\section*{Build-up and saturation of negative-bias illumination stress}

\subsection*{Statement}

A thin-film transistor has an oxide semiconductor film of thickness $t_s$ and a gate insulator of capacitance per area $C_i$. The film contains $N$ oxygen vacancies per volume, all neutral at $t=0$. From then on the film is held depleted by a negative gate bias and is lit with a constant photon flux $F$. Light ionises a neutral vacancy at the rate $g=\sigma F$, and each ionisation releases $z$ electrons. An ionised vacancy returns to the neutral state at the rate $r$. The threshold voltage, defined by the charge line in premise 5, then shifts by
\begin{equation}
\Delta V_T(t)=-\frac{zqNt_s}{C_i}\,\frac{g}{g+r}\left[1-e^{-(g+r)t}\right].
\label{eq:main}
\end{equation}
The shift saturates at
\begin{equation}
\Delta V_\infty=-\frac{zqNt_s}{C_i}\,\frac{g}{g+r}.
\label{eq:sat}
\end{equation}
If the threshold is instead defined as the gate voltage at which the depleted film reaches a fixed potential at its back surface, the shift is larger by a constant factor:
\begin{equation}
\Delta V_{\mathrm{dep}}(t)=\left(1+\frac{C_it_s}{2\varepsilon_s}\right)\Delta V_T(t),
\label{eq:dep}
\end{equation}
where $\varepsilon_s$ is the absolute permittivity of the film.

\subsection*{Conventions and premises}

The elementary charge $q$ is positive. The coordinate $x$ runs from the insulator interface at $x=0$ to the back surface at $x=t_s$. Potentials are measured from the grounded source, and fields are positive along $+x$. The flux $F$ counts photons per area and time inside the film. The cross-section $\sigma$ counts completed ionisations, so that the yield is contained in it.

\begin{enumerate}
\item The vacancies are distributed uniformly and $F$ is the same at every depth. A vacancy is either neutral or carries the charge $+zq$; intermediate charge states are left out.
\item The rates $g$ and $r$ are constant in time and equal for all vacancies.
\item During stress the released electrons leave the film through the contacts. The electrons needed for recovery are supplied at a rate already contained in $r$.
\item The field vanishes at the back surface. Charges in the insulator and at its interface stay constant, as does a uniform background charge density $\rho_0\ge 0$ in the film.
\item The threshold is read in a sweep so short that the number of ionised vacancies does not change. On the reading line the potential at the insulator interface has the fixed value $\phi_*$. The threshold $V_T$ is the gate voltage at which this line extrapolates to zero mobile electrons in the film.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: balance of the vacancies.}
Let $n(t)$ be the density of ionised vacancies. By premise 1 the neutral ones have the density $N-n$. Ionisation adds $g(N-n)$ per volume and time, and recovery removes $rn$. Hence
\begin{equation}
\frac{dn}{dt}=g(N-n)-rn=gN-(g+r)n,\qquad n(0)=0.
\label{eq:rate}
\end{equation}
Recovery thus enters twice: it lowers the final density and it raises the rate at which that density is approached.

\paragraph{Step 2: solution in time.}
Multiplying \eqref{eq:rate} by $e^{(g+r)t}$ and moving the term in $n$ to the left turns the left side into the derivative of a product:
\begin{equation}
\frac{d}{dt}\left[n\,e^{(g+r)t}\right]=gN\,e^{(g+r)t}.
\end{equation}
Integration from $0$ to $t$, with $n(0)=0$, gives
\begin{equation}
n(t)\,e^{(g+r)t}=gN\int_0^t e^{(g+r)u}\,du
=\frac{gN}{g+r}\left[e^{(g+r)t}-1\right].
\end{equation}
Division by the exponential yields
\begin{equation}
n(t)=N\,\frac{g}{g+r}\left[1-e^{-(g+r)t}\right].
\label{eq:n}
\end{equation}

\paragraph{Step 3: from charge to threshold.}
Let $V_G$ be the gate voltage and $\phi_s$ the potential at $x=0$. The constant $V_0$ collects the work-function difference and the fixed charges of the insulator and its interface. Gauss's law is applied to a box that reaches from the insulator to the back surface. No flux leaves at the back, so the charge on the gate side balances the charge per area $Q_f$ in the film:
\begin{equation}
C_i\left(V_G-V_0-\phi_s\right)=-Q_f .
\label{eq:gauss}
\end{equation}
With $n_s$ mobile electrons per area, the film charge is
\begin{equation}
Q_f=-qn_s+\rho_0t_s+zqnt_s .
\end{equation}
Insertion into \eqref{eq:gauss} with $\phi_s=\phi_*$ gives the reading line
\begin{equation}
qn_s=C_i\left(V_G-V_0-\phi_*\right)+\rho_0t_s+zqnt_s .
\end{equation}
Setting $n_s=0$ on this line defines the threshold:
\begin{equation}
V_T=V_0+\phi_*-\frac{\rho_0t_s}{C_i}-\frac{zqnt_s}{C_i}.
\end{equation}
The first three terms are the same before and after stress. Since $n(0)=0$, the difference is
\begin{equation}
\Delta V_T(t)=-\frac{zqt_s}{C_i}\,n(t).
\label{eq:shift}
\end{equation}
The sign is negative because positive charge in the film replaces part of the positive gate charge that would otherwise balance the mobile electrons. Inserting \eqref{eq:n} into \eqref{eq:shift} gives \eqref{eq:main}. As $t\to\infty$ the exponential vanishes, which gives \eqref{eq:sat}.

\paragraph{Step 4: threshold defined at the back surface.}
Now let the film be free of mobile electrons, with the uniform charge density $\rho=\rho_0+zqn$. Poisson's equation $dE/dx=\rho/\varepsilon_s$ with $E(t_s)=0$ gives
\begin{equation}
E(x)=-\frac{\rho\,(t_s-x)}{\varepsilon_s}.
\end{equation}
The potential at the back surface therefore exceeds that at the interface by
\begin{equation}
\phi(t_s)-\phi_s=-\int_0^{t_s}E\,dx=\frac{\rho t_s^2}{2\varepsilon_s}.
\end{equation}
Because $\rho\ge0$, the potential does not fall anywhere between the interface and the back surface, so the electron energy is lowest at the back. Let the threshold be the gate voltage at which $\phi(t_s)$ has a fixed value $\phi_b$. Then $\phi_s=\phi_b-\rho t_s^2/(2\varepsilon_s)$, and \eqref{eq:gauss} with $Q_f=\rho t_s$ becomes
\begin{equation}
V_{\mathrm{dep}}=V_0+\phi_b-\rho t_s\left(\frac{1}{C_i}+\frac{t_s}{2\varepsilon_s}\right).
\end{equation}
Stress changes $\rho$ by $zqn$. The resulting change of $V_{\mathrm{dep}}$ is \eqref{eq:shift} multiplied by $1+C_it_s/(2\varepsilon_s)$, which proves \eqref{eq:dep}. \hfill$\square$

\subsection*{Consequences}

\paragraph{Initial slope.}
Differentiating \eqref{eq:main} at $t=0$ gives
\begin{equation}
\left.\frac{d\,\Delta V_T}{dt}\right|_{0}=-\frac{zqNt_s}{C_i}\,\sigma F .
\end{equation}
The initial slope is proportional to the flux and does not contain $r$. Its ratio to $\Delta V_\infty$ is $g+r$.

\paragraph{Half-time.}
Half of the saturated shift is reached when $e^{-(g+r)t}=1/2$, that is, at
\begin{equation}
t_{1/2}=\frac{\ln 2}{g+r}.
\end{equation}

\paragraph{Dependence on flux.}
The reciprocal of \eqref{eq:sat} is linear in $1/F$:
\begin{equation}
\frac{1}{|\Delta V_\infty|}=\frac{C_i}{zqNt_s}\left(1+\frac{r}{\sigma F}\right).
\end{equation}
If $r$ does not depend on $F$, the intercept of this line yields $zN$ for known $C_i$ and $t_s$, and slope divided by intercept yields $r/\sigma$.

\paragraph{Recovery in the dark.}
Let the light be switched off at $t_1$ while the bias is kept and $r$ stays the same. Then $g=0$ in \eqref{eq:rate}, so $dn/dt=-rn$, and \eqref{eq:shift} gives
\begin{equation}
\Delta V_T(t)=\Delta V_T(t_1)\,e^{-r(t-t_1)},\qquad t\ge t_1 .
\label{eq:dark}
\end{equation}
The time constant $1/r$ of recovery is longer than the time constant $1/(g+r)$ of build-up whenever $g>0$.

\subsection*{Numerical illustration}

Consider a model a-IGZO film of thickness 40 nm at 25 °C under a green backlight. The assumed wavelength is 530 nm and the assumed irradiance inside the film is 1 W/m$^2$, for a single pass at normal incidence. Dividing the irradiance by the photon energy $hc/\lambda$ gives $F=$ 2.67 nm$^{-2}$\,s$^{-1}$. With an assumed cross-section of 0.01 \AA$^2$, the ionisation time is $1/g=$ 3750 s. The recovery time at this temperature is assumed to be $1/r=$ 10000 s.

The vacancy density is assumed to be 10¹⁷ cm$^{-3}$, with an assumed $z=$ 2. The gate insulator has an assumed thickness of 100 nm and an assumed relative permittivity of 4. The voltage scale is then $zqNt_s/C_i=$ 3.62 V.

The ionised fraction at saturation is $g/(g+r)=$ 0.727, so that $\Delta V_\infty=$ −2.63 V. The time constant of build-up is 2730 s and the half-time is 1890 s. After 3600 s of stress, equation \eqref{eq:main} gives $\Delta V_T=$ −1.93 V. A further 3600 s in the dark at the same bias leaves −1.35 V by \eqref{eq:dark}.

The threshold shift $\Delta V_T$ is plotted against time for light kept on and for light switched off at $t_1=$ 3600 s, with the voltage scale 3.62 V, $1/g=$ 3750 s and $1/r=$ 10000 s held fixed. The two curves coincide up to $t_1$. After that, the illuminated film approaches $\Delta V_\infty$, while the shift in the dark decays towards zero with the longer time constant $1/r$.

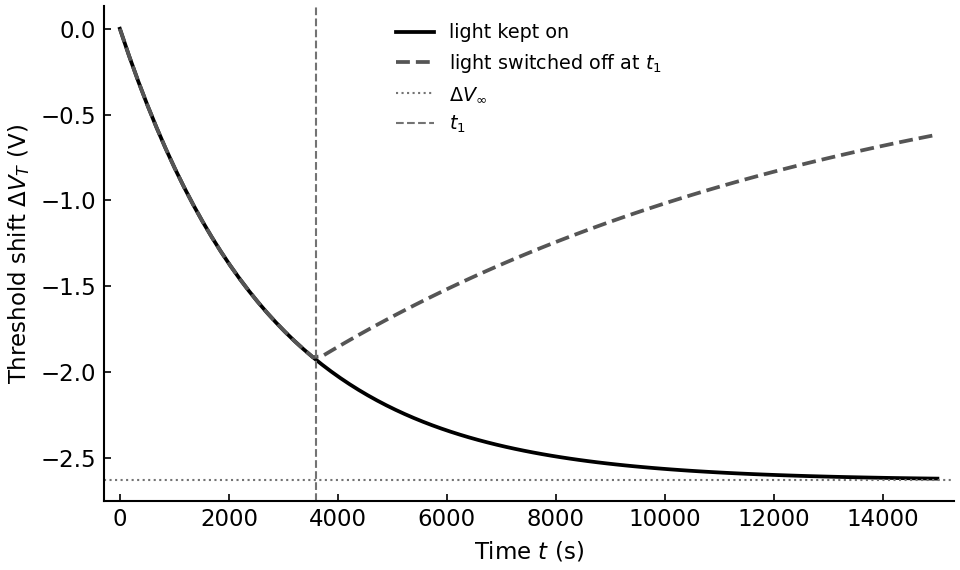

For an assumed relative permittivity of the film of 10, the factor in \eqref{eq:dep} is 1.08. The threshold defined at the back surface has therefore shifted by −2.08 V at the end of the illuminated stress. These voltages and times belong to the model with its assumed parameters.